The Burger–Dorgelo–Ornstein sum rule

Statement

In a multiplet of electric dipole lines between two terms in LS coupling, the strengths of all lines that share a level J add up to an amount proportional to the statistical weight 2J + 1 of that level. This holds in the lower and in the upper term alike. Let unprimed quantum numbers belong to the lower term and primed ones to the upper term. Let 𝒮(J, J′) be the strength of one line and 𝒮_tot the sum over all lines of the multiplet. Then

Σ_J′ 𝒮(J, J′) = (2J + 1) 𝒮_tot/g,   (1)

Σ_J 𝒮(J, J′) = (2J′ + 1) 𝒮_tot/g′,   (2)

where g = (2L + 1)(2S + 1) and g′ = (2L′ + 1)(2S + 1) are the numbers of states in the two terms.

The rule fixes the strength ratios 2 : 1 for ²S–²P, 5 : 3 : 1 for ³S–³P and 9 : 1 : 5 for ²P–²D. It also gives all levels of a term the same radiative lifetime when the fine-structure splittings are left out of the transition frequencies. Problems 1 to 3 prove the rule, Problems 4 to 8 derive its consequences, and Problems 9 and 10 apply it to a model of the sodium D lines.

Premises and conventions

(a) Terms. The operators L̂, Ŝ and Ĵ = L̂ + Ŝ are the total orbital, spin and electronic angular momenta in units of ħ. A term is a set of (2L + 1)(2S + 1) states |L S M_L M_S⟩ of one parity and one energy of the spin-free Hamiltonian. The ladder operators of L̂ and Ŝ connect these states, with Condon–Shortley phases.

(b) Levels. The levels J = |L − S|, …, L + S consist of those combinations |J M⟩ of the states of one term that are eigenstates of Ĵ² and Ĵ_z. The fine-structure interaction shifts their energies and is taken not to mix different terms. This is the meaning of LS coupling here. There is no external field, and nuclear spin is left out.

(c) Radiation. The atom radiates in vacuum through its electric dipole operator D = −e Σ_k r_k, where e is the elementary charge and r_k is the position of electron k. Units are SI. Greek indices run over x, y, z.

(d) Strengths. The line strength is summed over the sublevels of both levels:

𝒮(J, J′) = Σ_M Σ_M′ Σ_α |⟨J′ M′|D_α|J M⟩|².   (3)

The lower level is written first. For a multiplet with 𝒮_tot > 0, the fraction carried by one line is x(J, J′) = 𝒮(J, J′)/𝒮_tot.

Problem 1. Selection rules and the trace form

Show that a line of nonzero strength requires opposite parities, S′ = S, |L − L′| ≤ 1 ≤ L + L′ and |J − J′| ≤ 1 ≤ J + J′. Show also that 𝒮_tot does not depend on the basis chosen within each term.

Solution. D changes sign under inversion, so its matrix elements between states of equal parity vanish. It contains no spin operator and therefore commutes with Ŝ². A matrix element of this commutator gives

[S′(S′ + 1) − S(S + 1)] ⟨J′ M′|D_α|J M⟩ = 0,

so a nonzero element requires S′ = S. The commutators of angular momentum with position give

[L̂_α, D_β] = i Σ_ν ε_αβν D_ν,   [Ŝ_α, D_β] = 0,   (4)

where ε_αβν is the antisymmetric symbol with ε_xyz = 1. Thus D is a vector operator with respect to L̂ and, on adding the two commutators, with respect to Ĵ. The Wigner–Eckart theorem then gives the triangle conditions on L, L′ and on J, J′.

Let Π_J = Σ_M |J M⟩⟨J M| be the projector on a lower level and Π′_J′ the projector on an upper level. Since D_α is Hermitian, each squared modulus in (3) equals ⟨J M|D_α|J′ M′⟩⟨J′ M′|D_α|J M⟩. The sums over M and M′ then form a trace:

𝒮(J, J′) = Σ_α Tr(Π_J D_α Π′_J′ D_α).   (5)

By premise (b) the levels of a term span that term. Hence Π = Σ_J Π_J and Π′ = Σ_J′ Π′_J′ are the projectors on the two whole terms, and

𝒮_tot = Σ_α Tr(Π D_α Π′ D_α).   (6)

A projector does not depend on the orthonormal basis used to write it. The total strength can therefore be calculated with the uncoupled states |L S M_L M_S⟩.

Problem 2. Every state of a term carries the same strength

Define the operators

T = Σ_β Π D_β Π′ D_β Π,   T′ = Σ_β Π′ D_β Π D_β Π′.

The expectation value of T in a state of the lower term is the sum of the squared dipole matrix elements from that state to all states of the upper term. Show that

T = (𝒮_tot/g) Π,   T′ = (𝒮_tot/g′) Π′.   (7)

Solution. The components of L̂ and Ŝ are Hermitian and map each term into itself, so they commute with Π and Π′. By (4), Ŝ also commutes with D, and therefore with T. For the orbital angular momentum, (4) gives

[L̂_α, T] = i Σ_β Σ_ν ε_αβν Π (D_ν Π′ D_β + D_β Π′ D_ν) Π.

The bracket is symmetric in β and ν while ε_αβν is antisymmetric, so the sum vanishes.

Because T commutes with L̂_z and Ŝ_z, and each pair M_L, M_S occurs once in the term, T is diagonal in the uncoupled basis. Call its diagonal elements t(M_L, M_S). Apply the identity T L̂₊ = L̂₊ T to a state with M_L < L. The ladder coefficient √[L(L + 1) − M_L(M_L + 1)] is nonzero and cancels from both sides, which leaves

t(M_L + 1, M_S) = t(M_L, M_S).

The same step with Ŝ₊ gives t(M_L, M_S + 1) = t(M_L, M_S). All g diagonal elements thus have one value t, and T = tΠ. The trace of T is gt, and by (6) it is also 𝒮_tot. Hence t = 𝒮_tot/g.

The argument makes no use of which term lies higher. With the terms interchanged it shows that T′ is a multiple of Π′. The trace of T′ is again 𝒮_tot, because a trace is unchanged by a cyclic permutation of its factors. This proves both parts of (7).

Problem 3. The sum rule

Prove (1) and (2). Show that for terms with n and n′ levels they supply at most n + n′ − 1 independent conditions on the fractions x(J, J′).

Solution. Sum (5) over J′, so that the upper projectors add up to Π′. Since Π_J = Π Π_J Π, the result is the trace of Π_J T:

Σ_J′ 𝒮(J, J′) = Σ_α Tr(Π_J D_α Π′ D_α) = Tr(Π_J T).

By (7) this equals (𝒮_tot/g) Tr Π_J, and Tr Π_J = 2J + 1. That is (1). Summing (5) over J instead gives Tr(Π′_J′ T′) = (2J′ + 1) 𝒮_tot/g′, which is (2). The factor 2J + 1 counts the states of the level, each of which carries the same strength.

Division by 𝒮_tot gives the working form

Σ_J′ x(J, J′) = (2J + 1)/g,   Σ_J x(J, J′) = (2J′ + 1)/g′.   (8)

These are n + n′ equations. The weights 2J + 1 of the lower levels add up to g, so the sum of the first n equations says that all fractions add up to 1. The sum of the other n′ equations says the same. One equation therefore follows from the rest, and at most n + n′ − 1 are independent.

Problem 4. Multiplets with an S term

Show that the strengths in ²S–²P are in the ratio 2 : 1 for J′ = 3/2, 1/2, and those in ³S–³P in the ratio 5 : 3 : 1 for J′ = 2, 1, 0.

Solution. A lower term with L = 0 has the single level J = S, and Problem 1 requires L′ = 1. Each upper level then takes part in one line, so the second sum in (8) has a single member. With g′ = 3(2S + 1),

x(S, J′) = (2J′ + 1)/[3(2S + 1)].   (9)

For S = 1/2 the fractions are 2/3 for J′ = 3/2 and 1/3 for J′ = 1/2, in the ratio 2 : 1. For S = 1 they are 5/9, 3/9 and 1/9 for J′ = 2, 1 and 0, in the ratio 5 : 3 : 1. In each case they add up to 1, as the first equation of (8) demands. The strength (3) is symmetric in the two levels, so the same ratios hold when the S term is the upper one.

Problem 5. Doublets with L′ = L + 1

Show that for S = 1/2, L ≥ 1 and L′ = L + 1 the sum rule fixes all strengths, and that it gives 9 : 1 : 5 for ²P–²D.

Solution. The lower levels are J = L + 1/2 and L − 1/2, and the upper levels are J′ = L + 3/2 and L + 1/2. The pair J = L − 1/2, J′ = L + 3/2 differs by 2 and has zero strength by Problem 1. Three fractions remain:

x₁ = x(L + 1/2, L + 3/2),
x₂ = x(L + 1/2, L + 1/2),
x₃ = x(L − 1/2, L + 1/2).

Here g = 2(2L + 1) and g′ = 2(2L + 3). The upper level L + 3/2 has weight 2L + 4 and one line. The lower level L − 1/2 has weight 2L and one line. The lower level L + 1/2 has weight 2L + 2 and two lines. For these three levels (8) reads

x₁ = (L + 2)/(2L + 3),   x₃ = L/(2L + 1),   x₁ + x₂ = (L + 1)/(2L + 1).

Since (L + 1)(2L + 3) − (L + 2)(2L + 1) = 1, subtraction gives

x₂ = 1/[(2L + 1)(2L + 3)].

The equation for the fourth level, x₂ + x₃ = (L + 1)/(2L + 3), is then satisfied, because 1 + L(2L + 3) = (L + 1)(2L + 1).

For ²P–²D put L = 1:

x(3/2, 5/2) = 3/5,   x(3/2, 3/2) = 1/15,   x(1/2, 3/2) = 1/3.   (10)

The ratio is 9 : 1 : 5. In these units the sums for the upper levels are 9 and 1 + 5, proportional to the weights 6 and 4. The sums for the lower levels are 9 + 1 and 5, proportional to the weights 4 and 2.

Problem 6. A multiplet that the rule does not fix

Show that for two ²P terms of opposite parity the sum rule leaves one parameter free. Then determine that parameter from the vector character of D.

Solution. All four pairs of levels satisfy the triangle condition, while Problem 3 allows at most three independent equations. Each term has g = 6, so the sums in (8) are 2/3 for a level 3/2 and 1/3 for a level 1/2. Their general solution is

x(3/2, 1/2) = x(1/2, 3/2) = y,   x(3/2, 3/2) = 2/3 − y,   x(1/2, 1/2) = 1/3 − y.

Every y between 0 and 1/3 gives non-negative fractions that obey the rule.

To find y, use the Wigner–Eckart theorem in orbital space. Both terms have L = 1 and D commutes with Ŝ, so the matrix of D between them is a constant κ times the matrix of L̂ within one ²P term. From (6),

𝒮_tot = |κ|² g L(L + 1) = 12 |κ|².

By the projection theorem, the matrix of L̂ within one level equals that of bĴ, where

b = [J(J + 1) + L(L + 1) − S(S + 1)]/[2J(J + 1)].

For J = 1/2 this gives b = 4/3, and so

𝒮(1/2, 1/2) = |κ|² b² (2J + 1) J(J + 1) = (8/3) |κ|².

Thus x(1/2, 1/2) = 2/9 and y = 1/9. The lines (3/2, 3/2), (3/2, 1/2), (1/2, 3/2) and (1/2, 1/2) have strengths in the ratio 5 : 1 : 1 : 2.

Problem 7. Equal lifetimes

Show that all levels of a term have the same radiative lifetime if all lines of each multiplet are assigned one frequency. Bound the decay rate when the lines keep their separate frequencies.

Solution. By the golden rule, spontaneous electric dipole emission from a state u to a state v at angular frequency ω, summed over directions and polarisations, has the rate

ω³ Σ_α |⟨v|D_α|u⟩|²/(3π ε₀ ħ c³).

Sum this over the sublevels of a lower level J. The sum of squared elements is the expectation value of Σ_α Π′_J′ D_α Π_J D_α Π′_J′ in the state u. This operator commutes with Ĵ, by the argument of Problem 2 with Ĵ in place of L̂. It is therefore a multiple of Π′_J′, and its trace is 𝒮(J, J′). Every sublevel of J′ thus decays to the level J at the same rate,

A(J′ → J) = ω³ 𝒮(J, J′)/[3π ε₀ ħ c³ (2J′ + 1)],   (11)

where ω = ω(J, J′) is the angular frequency of that line.

The rate of decay into the whole lower term is Γ(J′) = Σ_J A(J′ → J). Write it as

Γ(J′) = C Σ_J w(J, J′) ω(J, J′)³,

with C = 𝒮_tot/(3π ε₀ ħ c³ g′) and w(J, J′) = g′ x(J, J′)/(2J′ + 1). The numbers w are non-negative, and by (8) their sum over J is 1. Hence Γ(J′)/C is a weighted mean of ω³ over the lines that start from J′. If all lines have the angular frequency ω₀, then

Γ = ω₀³ 𝒮_tot/(3π ε₀ ħ c³ g′),   (12)

which does not contain J′. If several lower terms are open to decay, each adds a rate of the form (12) with its own frequency and total strength. Levels of the same term have equal parity and are not connected by D. The total rate and its inverse, the lifetime τ, are therefore the same for all levels of the upper term.

With separate frequencies, the weighted mean lies between its extreme members. If ω_min and ω_max are the lowest and highest angular frequencies of the multiplet, then

C ω_min³ ≤ Γ(J′) ≤ C ω_max³.

Problem 8. From strengths to emitted powers

Show that the powers emitted by an optically thin source obey the sum rule if the lines are assigned one frequency and all upper sublevels are equally populated. Then consider a model atom in an optically thin process plasma that emits a ²D → ²P multiplet, again with one frequency for all lines. Suppose that the line (3/2, 5/2) has 1.5 times the power of the line (1/2, 3/2). Find the ratio of the upper populations.

Solution. Let N(J′) atoms be in the level J′. In an optically thin source every photon escapes, so a line carries the power I = N(J′) A ħω. By (11),

I(J, J′) = [N(J′)/(2J′ + 1)] ω⁴ 𝒮(J, J′)/(3π ε₀ c³).   (13)

The square bracket is the population per sublevel. If it and ω are common to all lines, the powers are one constant times the strengths, and they obey (1) and (2).

For the plasma, insert (10) in (13). The two lines from J′ = 3/2 share a population, so their powers are in the ratio 1 : 5 whatever that population is. For the two lines named in the problem,

I(3/2, 5/2)/I(1/2, 3/2) = [9 N(5/2)/6]/[5 N(3/2)/4] = (6/5) N(5/2)/N(3/2).

The supposed reading gives N(5/2)/N(3/2) = 1.25. Equal sublevel populations would give 3/2. A sublevel of J′ = 5/2 therefore holds 0.833 times the population of a sublevel of J′ = 3/2.

Problem 9. Strengths of the sodium D lines

Model sodium as one valence electron outside a closed core that is the same in all states, with all orbitals orthonormal. The lower term is 3s ²S and the upper term is 3p ²P. The line from J′ = 3/2 is called D₂ and the line from J′ = 1/2 is called D₁. Let u₃ₛ and u₃ₚ be r times the real radial functions, each normalised by ∫ u² dr = 1. By premise (b), u₃ₚ is common to both upper levels. With R = ∫ u₃ₚ r u₃ₛ dr, taken from 0 to ∞, show that

𝒮(D₂) = (4/3) e²R²,   𝒮(D₁) = (2/3) e²R².   (14)

Confirm the ratio by coupling the angular momenta directly.

Solution. In the uncoupled basis, an upper and a lower determinant with the same spin projection differ in one orbital. By the Slater–Condon rules, the matrix element of D is that of −e r n for the valence electron, where n is the unit vector along its position. The radial integration gives R.

The s orbital has the angular function Y₀₀ = 1/√(4π). The three functions √3 n_α Y₀₀ are orthonormal and span the angular functions with l = 1. Expanding a spherical harmonic Y₁ₘ in this basis gives

Σ_α |⟨Y₁ₘ|n_α|Y₀₀⟩|² = 1/3

for each of m = 1, 0, −1. The spin projection is unchanged in the transition, so three values of m and two spin projections give

𝒮_tot = 2 × 3 × (1/3) e²R² = 2e²R².

The fractions 2/3 and 1/3 from (9) now give (14).

For the direct calculation, start from the 3s state with spin up. It is connected to the three 3p states with spin up, each with strength e²R²/3. The squared Clebsch–Gordan coefficients divide these states between the two levels:

m = 1: weight 1 in J′ = 3/2 and weight 0 in J′ = 1/2;
m = 0: weight 2/3 in J′ = 3/2 and weight 1/3 in J′ = 1/2;
m = −1: weight 1/3 in J′ = 3/2 and weight 2/3 in J′ = 1/2.

The three states have different M′ and so do not interfere. Their weights add up to 2 for J′ = 3/2 and to 1 for J′ = 1/2. The 3s state with spin down contributes the same amounts with m reversed. The totals are 4 and 2 times e²R²/3, in agreement with (14).

Problem 10. Oscillator strengths, lifetimes and powers of D₁ and D₂

Give the model of Problem 9 three assumed parameters. The transition energy, averaged over the six upper states, is E₀ = 2.1 eV. The level J′ = 3/2 lies Δ = 2 meV above the level J′ = 1/2. The radial integral is R = 4 a₀, where a₀ is the Bohr radius. Take 3s ²S as the sole lower term. Find the absorption oscillator strengths and the lifetimes of this model. Find also the ratio of the emitted powers in an optically thin vapour whose 3p levels have Boltzmann populations at the temperature Θ = 500 K.

Solution. Let the subscripts 2 and 1 refer to D₂ and D₁. The upper weights are 4 and 2, so the mean energy E₀ and the separation Δ require

ħω₂ = E₀ + Δ/3,   ħω₁ = E₀ − 2Δ/3.

The vacuum wavelengths 2πc/ω of the model are 590.2 nm for D₂ and 590.8 nm for D₁. By (14) the strengths are 21.3 e²a₀² and 10.7 e²a₀².

The absorption oscillator strength of a line from the lower level J is defined as

f = 2mₑ ω 𝒮/[3ħ e² (2J + 1)],

where mₑ is the electron mass. Both lines start from J = 1/2, so

f₂ = 4mₑ ω₂ R²/(9ħ) = 0.549,   f₁ = 2mₑ ω₁ R²/(9ħ) = 0.274.

Their ratio is f₂/f₁ = 2ω₂/ω₁ = 2.0019. Since ħ(2ω₂ + ω₁) = 3E₀, their sum is 2mₑ E₀ R²/(3ħ²) = 0.823, independent of Δ.

In emission, (11) divides each strength by the weight of its upper level. The weights 4 and 2 cancel the ratio 2 : 1 of the strengths, and both lines have a rate of the same form,

A = ω³ e²R²/(9π ε₀ ħ c³).

Each upper level has one decay channel, so τ = 1/A:

D₂: A₂ = 5.256 × 10⁷ s⁻¹ and τ₂ = 19.03 ns;
D₁: A₁ = 5.241 × 10⁷ s⁻¹ and τ₁ = 19.08 ns.

With the splitting left out, (12) with ω₀ = E₀/ħ and g′ = 6 gives the common lifetime 19.04 ns. With the splitting kept, τ₁/τ₂ = (ω₂/ω₁)³, which is 1 + 3Δ/E₀ to first order in Δ/E₀. In the model τ₁ exceeds τ₂ by 0.29 %.

For Boltzmann populations, a sublevel of J′ = 3/2 holds exp(−Δ/(k_B Θ)) times the population of a sublevel of J′ = 1/2, where k_B is the Boltzmann constant. Equation (13) then gives

I₂/I₁ = 2 (ω₂/ω₁)⁴ exp(−Δ/(k_B Θ)).

The frequency factor is 1.0038 and the Boltzmann factor is 0.9546, so I₂/I₁ = 1.917. The radial integral cancels from all three ratios f₂/f₁, τ₁/τ₂ and I₂/I₁. As Δ tends to zero at fixed temperature they tend to 2, 1 and 2: the two 3p levels decay equally fast, and D₂ emits twice the power of D₁ because its upper level contains twice as many states.

The ratios f₂/f₁ and τ₁/τ₂ rise only slightly above their sum-rule values 2 and 1 as the splitting grows, while I₂/I₁ falls well below 2. The figure shows all three against Δ at fixed E₀ = 2.1 eV and Θ = 500 K, with the assumed Δ = 2 meV marked. The first two depend on the splitting only through the small quantity Δ/E₀, whereas the power ratio also contains the much larger Δ/(k_B Θ) in its Boltzmann factor.

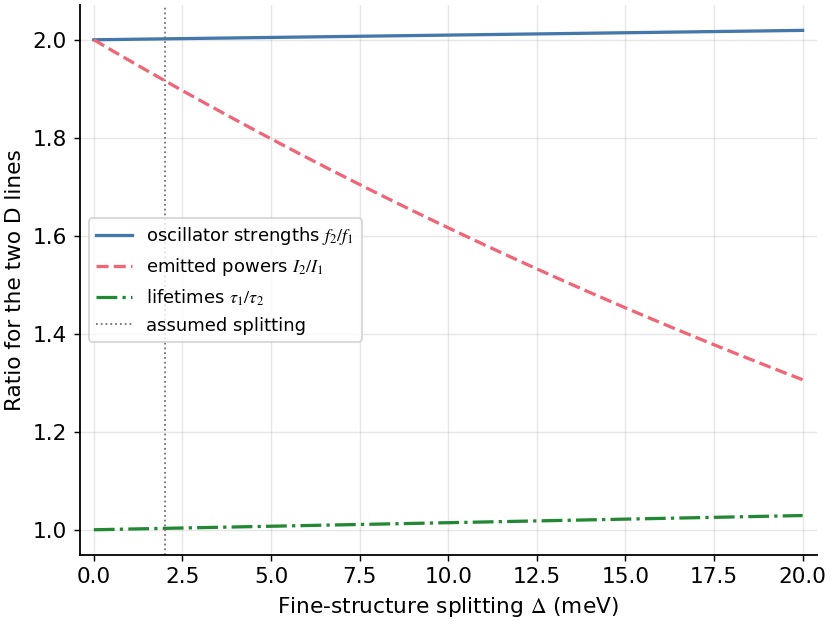

